\section*{One critical thickness from two criteria: predicting how it responds}

A coherent Si$_{1-x}$Ge$_x$ film of thickness $h$ on Si(111) stores elastic energy. A misfit dislocation at the interface releases part of it but has an energy of its own. Two questions can be asked: does a first small density of dislocations lower the total energy, and does the force on a threading arm lengthen its misfit segment? This guide shows that both give the same critical thickness $h_c$, then uses that result to predict how $h_c$ responds to four changes. At each stop, write down a sign and a rough size before reading on.

\subsection*{1. The model and its conventions}

The starting composition is $x=$ 0.25. The magnitude of the coherent in-plane strain is $f=\kappa x$, with an assumed $\kappa=$ 0.04. The lattice parameter is an assumed $a=$ 0.543 nm, and it stays fixed when $x$ changes.

Film and substrate are assumed to share the stiffnesses of silicon: $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018). The thicknesses below are therefore results of this model.

\textbf{Film energy.} Let the equal in-plane strains be $\varepsilon$ and the strain along the film normal be $\varepsilon+d$. In the cubic axes, each diagonal strain component is $\varepsilon+d/3$ and each off-diagonal component is $d/3$. With $B=C_{11}+2C_{12}$ the energy density is
\begin{equation}
w=\frac{3B}{2}\left(\varepsilon+\frac d3\right)^2+\frac23C_{44}d^2 .
\end{equation}
The free surface lets $d$ adjust until $\partial w/\partial d=0$, which gives $d=-3B\varepsilon/(B+4C_{44})$. Substitution yields
\begin{equation}
w=M\varepsilon^2,\qquad M=\frac{6C_{44}B}{B+4C_{44}} .
\label{eq:M}
\end{equation}
The in-plane stress has magnitude $M\varepsilon$. Here $M=$ 229 GPa.

\textbf{Dislocation geometry.} Take a misfit line along $[1\bar10]$, with Burgers vector $\mathbf b=(a/2)[101]$ and glide-plane normal $\hat{\mathbf m}=[\bar1\bar11]/\sqrt3$. The in-plane direction perpendicular to the line is $\hat{\mathbf x}=[\bar1\bar12]/\sqrt6$. Hence
\begin{equation}
b=\frac{a}{\sqrt2},\qquad b_e=\mathbf b\cdot\hat{\mathbf x}=\frac{b}{2\sqrt3},\qquad \cos\theta=\frac12 ,
\end{equation}
where $\theta$ is the angle between $\mathbf b$ and the line. The component $b_e$ relieves the mismatch. The senses of line and Burgers vector are chosen so that lengthening the misfit segment reduces the strain.

\textbf{Line energy.} Both criteria use the same energy per length,
\begin{equation}
\Lambda(h)=K\ln\frac{\alpha h}{b},\qquad
K=\frac{\mu b^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)} .
\label{eq:line}
\end{equation}
This is isotropic elasticity with outer cutoff $h$ and inner cutoff $b/\alpha$. The core parameter is an assumed $\alpha=$ 2. The isotropic constants are Voigt averages,
\begin{equation}
\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad
\nu=\frac{B-2\mu}{2(B+\mu)} .
\end{equation}
They give $K=$ 6.02 eV/nm.

\subsection*{2. Two criteria, one function}

\textbf{Energy criterion.} Three families of lines, with directions $2\pi/3$ apart, each have $\rho$ lines per unit distance across them. The total line length per area is $N=3\rho$. Summing the squared direction cosines of the three line normals along any in-plane direction gives $3/2$, so the mean strain relief is isotropic and equals $3\rho b_e/2=Nb_e/2$. The areal energy of the dilute array is
\begin{equation}
E(N)=Mh\left(f-\frac{Nb_e}{2}\right)^2+N\Lambda(h).
\label{eq:E}
\end{equation}
Any further interaction energy that vanishes faster than $N$ leaves the slope at $N=0$ unchanged.

\emph{Stop and predict: which terms survive in $dE/dN$ at $N=0$?}

The square contributes a term linear in $f$, and the line energy contributes $\Lambda$:
\begin{equation}
-\left.\frac{dE}{dN}\right|_{N=0}=Mfb_eh-\Lambda(h).
\label{eq:slope}
\end{equation}

\textbf{Force criterion.} Let a threading arm advance so that its misfit segment grows by $\delta s$, while the arm keeps its shape. The glide plane has width $h/(\hat{\mathbf m}\cdot\hat{\mathbf x})$ inside the film, so the arm sweeps the area $h\,\delta s/(\hat{\mathbf m}\cdot\hat{\mathbf x})$. The stress acts in the film plane, and $\hat{\mathbf m}$ has no component along the line. The work per swept area is therefore $Mfb_e(\hat{\mathbf m}\cdot\hat{\mathbf x})$. The inclination cancels in the product, leaving the work $Mfb_eh\,\delta s$. The new misfit segment costs $\Lambda(h)\,\delta s$. The net force is
\begin{equation}
F(h)=Mfb_eh-\Lambda(h)=-\left.\frac{dE}{dN}\right|_{N=0}.
\label{eq:equiv}
\end{equation}

The two criteria agree at every thickness, so they also share their zeros. The derivation used a common stress, a common $b_e$ and a common line energy.

\textbf{Which zero?} Define $h_0=K/(Mfb_e)$. Since $dF/dh=Mfb_e-K/h$, the net force is smallest at $h=h_0$. If $\alpha h_0/b>e$, it has two zeros. The critical thickness is defined as the larger one, where $F$ passes from negative to positive with growing $h$. Writing $h_c=h_0L$ gives
\begin{equation}
L-\ln L=\ln\frac{\alpha h_0}{b},\qquad L>1 .
\label{eq:L}
\end{equation}
For the starting film, $h_0=$ 3.80 nm and $L=$ 4.49, so
\[
h_c=h_0L .
\]
Its value is 17.1 nm. A film of 19 nm lies above it and has a net force of 2.42 eV/nm on the arm. By \eqref{eq:equiv}, the same number is the energy released per length by the first misfit lines.

\subsection*{3. A rule for responses}

\emph{Stop and predict: if $h_0$ grows by one percent, does $h_c$ grow by less than, exactly, or more than one percent?}

A thicker film also has a larger logarithm in its line energy, so the growth must exceed one percent. Differentiating \eqref{eq:L} gives $dL/d\ln h_0=L/(L-1)$. Therefore
\begin{equation}
\frac{d\ln h_c}{d\ln h_0}=\frac{L}{L-1}\equiv s,\qquad
\left.\frac{d\ln h_c}{d\ln\alpha}\right|_{h_0}=\frac1{L-1}=s-1 .
\label{eq:sens}
\end{equation}
At the starting point $s=$ 1.29.

The rule also bounds finite changes. Let $h_0$ change by a factor $r$, with $b$ and $\alpha$ fixed and the larger root retained. As $h_0$ rises, $L$ rises and $s$ falls towards 1. Integrating \eqref{eq:sens} from the starting point gives
\begin{equation}
r<\frac{h_c'}{h_c}<r^{s}\quad(r>1),\qquad
\frac{h_c'}{h_c}<r^{s}\quad(r<1),
\label{eq:bound}
\end{equation}
where $s$ is the starting value and the prime marks the changed system.

\subsection*{4. Change one: less germanium}

Lower $x$ from 0.25 to 0.20 and keep everything else.

\emph{Stop and predict: what are the sign and size of the change in $h_c$?}

\textbf{Reasoning.} Less mismatch means less driving stress, while the line energy at a given thickness stays the same. More thickness is needed, so $h_c$ rises. Because $h_0\propto1/f$, the factor is $r=x/x'=$ 1.25. By \eqref{eq:bound}, the new thickness lies between 21.3 nm and 22.7 nm.

\textbf{Calculation.} Solving \eqref{eq:L} with the new $h_0$ gives $L=$ 4.77 and $h_c=$ 22.7 nm, a rise of 32.9 percent. The film of 19 nm, which was above the critical thickness, is now below it. Both criteria reverse their verdict: the first dislocations would raise the energy, and the net force would shorten the misfit segment.

\subsection*{5. Change two: a costlier core}

Return to the starting composition. Raise the core parameter from 2 to an assumed 4, first in both criteria.

\emph{Stop and predict: does doubling $\alpha$ double $h_c$?}

\textbf{Reasoning.} The line costs more, so $h_c$ rises. But $\alpha$ stands inside a logarithm, and its exponent in \eqref{eq:sens} is $s-1=$ 0.287. This exponent falls as $L$ rises, so the ratio of thicknesses must stay below $(\alpha'/\alpha)^{s-1}=$ 1.22.

\textbf{Calculation.} Equation \eqref{eq:L} gives $L=$ 5.36 and $h_c=$ 20.4 nm. The ratio is 1.19, within the bound.

Now put the new $\alpha$ into the force criterion alone, and leave the old value in the energy criterion.

\emph{Stop and predict: what happens to the equivalence?}

It breaks. At every thickness the two expressions in \eqref{eq:equiv} now differ by
\begin{equation}
\Delta F=K\ln\frac{\alpha'}{\alpha},
\end{equation}
which is 4.17 eV/nm. The film of 19 nm lies between the two computed thicknesses. The energy criterion says that dislocations pay, while the force criterion finds a restoring force of 1.75 eV/nm. This contradiction comes from using two line energies for one dislocation. Restoring a common $\alpha$ removes it.

\subsection*{6. Change three: a (001) substrate}

Return to the starting core parameter and change the substrate to Si(001), keeping $x=$ 0.25. The misfit lines again run along $\langle110\rangle$, with the same $b$ and $\cos\theta=1/2$, but now $b_e=b/2$. Two perpendicular families with $N=2\rho$ again relieve the strain $Nb_e/2$, so \eqref{eq:E} keeps its form.

The film modulus changes. With normal strain $\varepsilon_z$ along a cube axis, the energy density is
\begin{equation}
w=C_{11}\left(\varepsilon^2+\frac{\varepsilon_z^2}{2}\right)+C_{12}\left(\varepsilon^2+2\varepsilon\varepsilon_z\right).
\end{equation}
Its minimum is at $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$, and it gives
\begin{equation}
M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\end{equation}
This equals 180 GPa, less than the (111) value.

\emph{Stop and predict: the film is softer, but each line relieves more strain. Which effect wins?}

\textbf{Reasoning.} The driving force contains the product $Mb_e$. The modulus changes by the factor 0.787, and $b_e$ grows by $\sqrt3$. Their product exceeds 1, so the driving force grows and $h_c$ falls. The scale $h_0$ changes by
\begin{equation}
r=\frac{M_{111}}{\sqrt3\,M_{001}},
\end{equation}
where $M_{111}$ is the modulus in \eqref{eq:M}. This is 0.734. The second bound in \eqref{eq:bound} puts the new thickness below 11.5 nm.

\textbf{Calculation.} Equation \eqref{eq:L} gives $L=$ 4.08 and $h_c=$ 11.4 nm. Looking at the modulus alone would have predicted the wrong sign.

\subsection*{7. Change four: all stiffnesses scaled together}

Return to Si(111). Multiply $C_{11}$, $C_{12}$ and $C_{44}$ of film and substrate by 0.9.

\emph{Stop and predict: does a softer crystal have a larger or a smaller critical thickness?}

\textbf{Reasoning.} Neither. The film releases less energy, but the dislocation costs less in the same proportion. Both $M$ and $\mu$ carry the common factor, while $\nu$ is a ratio of stiffnesses and stays fixed. The factor cancels in $h_0=K/(Mfb_e)$.

\textbf{Calculation.} The scaled stiffnesses give $h_c=$ 17.1 nm, the starting value. The size of the net force does respond: in the film of 19 nm it falls from 2.42 to 2.18 eV/nm. A common scale changes how strongly each criterion speaks, but leaves the thickness at which it changes sign.

Less germanium and a larger $\alpha$ move the zero of the net force to thicker films, the (001) substrate moves it to thinner ones, and scaled stiffnesses leave it in place. The curves show $F(h)$ for the starting film, with $x=$ 0.25 and $\alpha=$ 2 on Si(111), and for each change made alone: $x=$ 0.20, $\alpha=$ 4 in both criteria, a (001) substrate, and all stiffnesses multiplied by 0.9. The vertical line marks the film of 19 nm, where the sign of each curve gives the common verdict of both criteria.

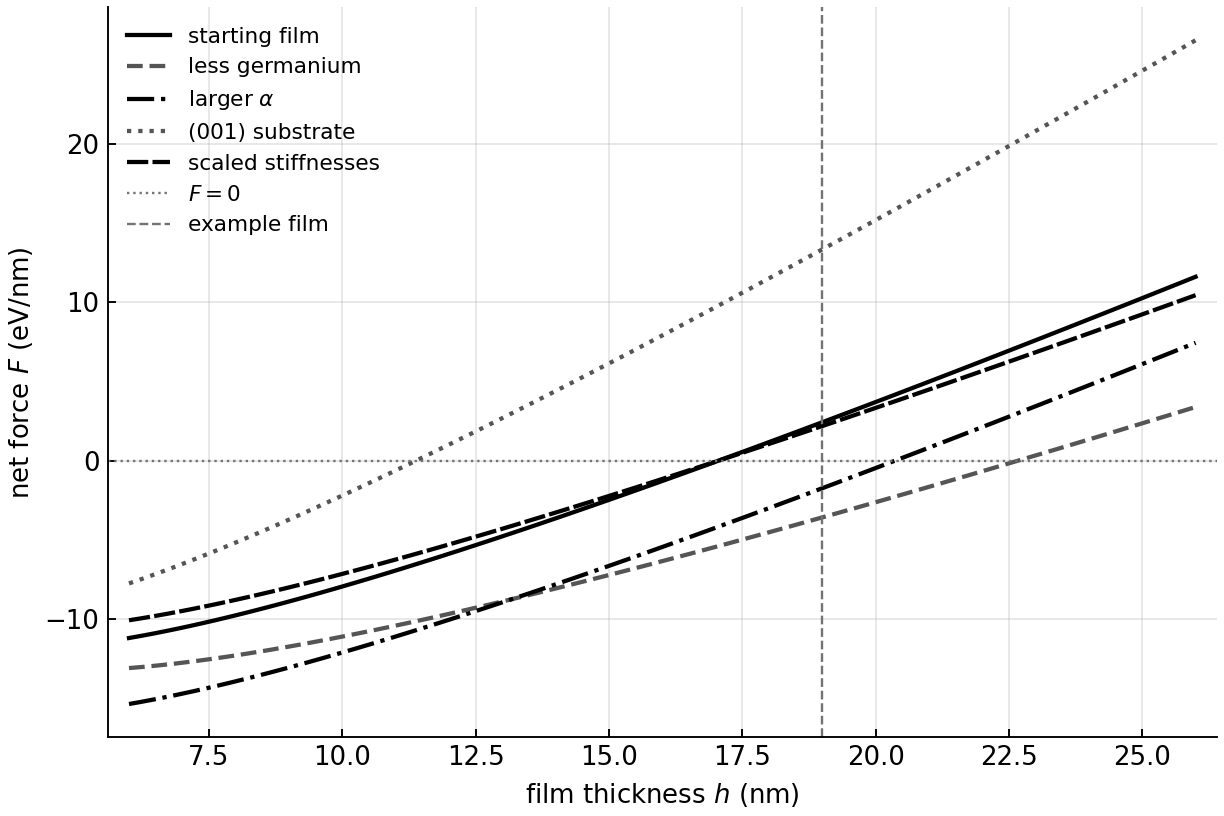

\subsection*{8. Collecting the responses}

\begin{center}
\begin{tabular}{lll}
Change & Factor on $h_0$ & $h_c$ (nm)\\
\hline
starting film & 1 & 17.1\\
less germanium & 1.25 & 22.7\\
larger $\alpha$ in both criteria & 1 & 20.4\\
(001) substrate & 0.734 & 11.4\\
common stiffness factor & 1 & 17.1
\end{tabular}
\end{center}

\textbf{A last prediction.} You want a film on Si(001) to have the critical thickness of the starting film on Si(111). \emph{Must its germanium fraction be higher or lower, and by what factor?}

The (001) geometry drives the arm harder at equal mismatch, so the fraction must be lower. With $b$ and $\alpha$ unchanged, equal $h_0$ gives equal $L$ and hence equal $h_c$. Equal $h_0$ requires equal $Mfb_e$, so
\begin{equation}
x_{001}=x_{111}\,\frac{M_{111}}{\sqrt3\,M_{001}} .
\end{equation}
The required fraction is 0.183. No new root has to be found: the product $Mfb_e$ carries the whole effect of mismatch and orientation, and it enters the energy slope and the force on the arm in the same way.